# Choosing a hopping that keeps a shell equally filled

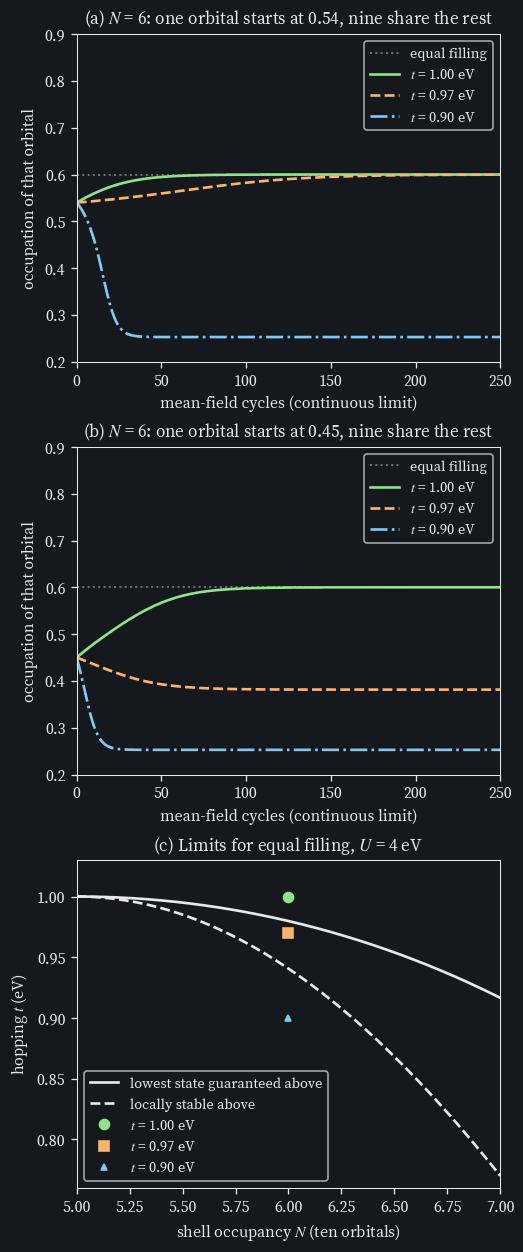

A Dudarev correction of strength $U$ adds an energy penalty for every fractionally filled orbital, so it favours a shell whose orbitals are each either full or empty. Hopping $t$ to neighbouring atoms favours sharing instead. The figure shows their competition in a mean-field model: ten spin orbitals, each sharing one electron with its own bath orbital, with the total shell occupancy $N$ held fixed.

Suppose you need one value of $t$ for which equal filling is the lowest state throughout $N = 6$ to $7$, with $U = 4$ eV.

Start with the orange dashed curves, which share the same $t$. In panel (a) the displaced orbital returns to the dotted line; in panel (b), released from further away, it settles elsewhere. Equal filling is therefore stable against small disturbances but has a rival, and in this model the rival is lower by about 0.0005 eV. Recovery from a small disturbance is too weak a test for your purpose.

Panel (c) separates the two requirements. Above the dashed line, equal filling survives small disturbances. Above the solid line, it is certain to be the lowest state. Follow the solid line across your range: it falls by about 0.06 eV, so the left end sets the requirement. Its height there is the smallest $t$ that carries the guarantee over the whole range. A value picked to suit only the right end, say 0.92 eV, would lie below even the dashed line at $N = 6$.

If the calculation must also reach equal filling from any starting occupations, go up to the point where the two lines meet, $t = U/4$. From this hopping upwards, the energy per orbital is nowhere concave in its occupation, so no unequal solution remains to trap the calculation. The green curves show this choice at work from both starts.

Both limits are proportional to $U$. For $U = 5$ eV, the choice that serves both purposes becomes $t = 5/4 = 1.25$ eV.